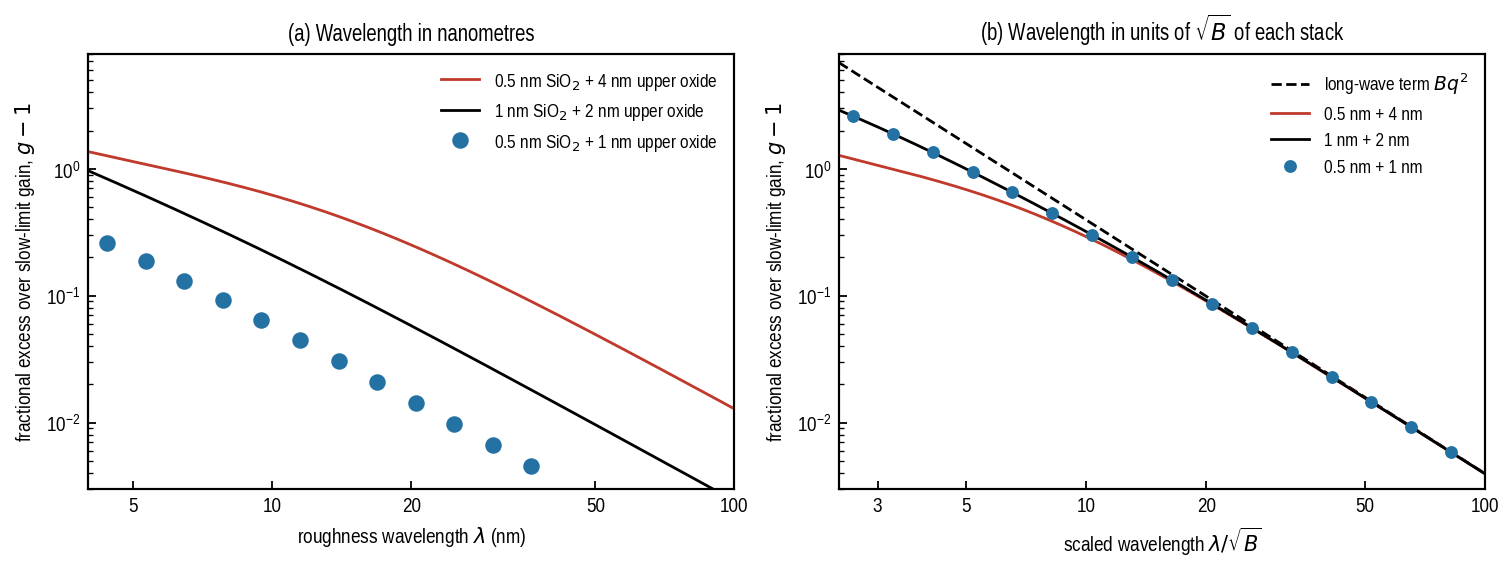

A capacitor stores charge between two plates. Here the plates are flat metal, with two insulating layers between them: silicon dioxide below and another oxide above. If the boundary between the layers ripples, the capacitance rises slightly, because the electrically thin places gain more than the thick places lose. Very long ripples give a baseline gain. Shorter ones give more, and the figure shows how much more, as a fraction of that baseline.

In panel (a), three stacks give three separate curves, calculated for ripples that are shallow and gently sloped. Panel (b) brings them together by measuring the ripple's wavelength $\lambda$ with a yardstick made for each stack, $\sqrt B$.

The recipe needs only the flat stack. Square each layer's thickness, average the squares by the share of the voltage each layer carries, divide by three and take the root. The result is 0.39 nm for the blue stack, 0.78 nm for the black and 1.81 nm for the red.

The thicknesses are the settings. Doubling both layers turns the blue stack into the black one and doubles the yardstick. Thickening only the upper oxide, from 1 to 4 nm, turns blue into red, and the yardstick grows by a factor of 4.6, more than the layer itself. The thicker layer has a larger square, and it also takes a larger share of the voltage, so it counts for more in the average.

The yardstick turns one reading into an answer for every stack. Suppose an extra of one tenth of the baseline gain is acceptable. In panel (b), the dashed line, which is the long-ripple approximation, falls to $10^{-1}$ at a scaled wavelength of about 20. For the red stack that means $20\times1.81\approx36$ nm. Now find where the red curve in panel (a) crosses the same height: it does so at a slightly shorter wavelength. The estimate errs on the safe side, since all three stacks lie below the dashed line where they part from it.

Towards the right of panel (b), agreement is built in: the yardstick was chosen to match the response to long ripples. The left side is the real test. Blue dots stay on the black curve all the way, because those two stacks have the same proportions and the same materials. Follow the red curve leftwards to see where it leaves them.

There, one length no longer describes the stack. The red stack's upper oxide is eight times as thick as its silicon dioxide, so a ripple can be short compared with one layer and still long compared with the other. The thin layer goes on responding almost as it does to long ripples, and this holds back the rise. To predict that part of the curve, you need both thicknesses separately.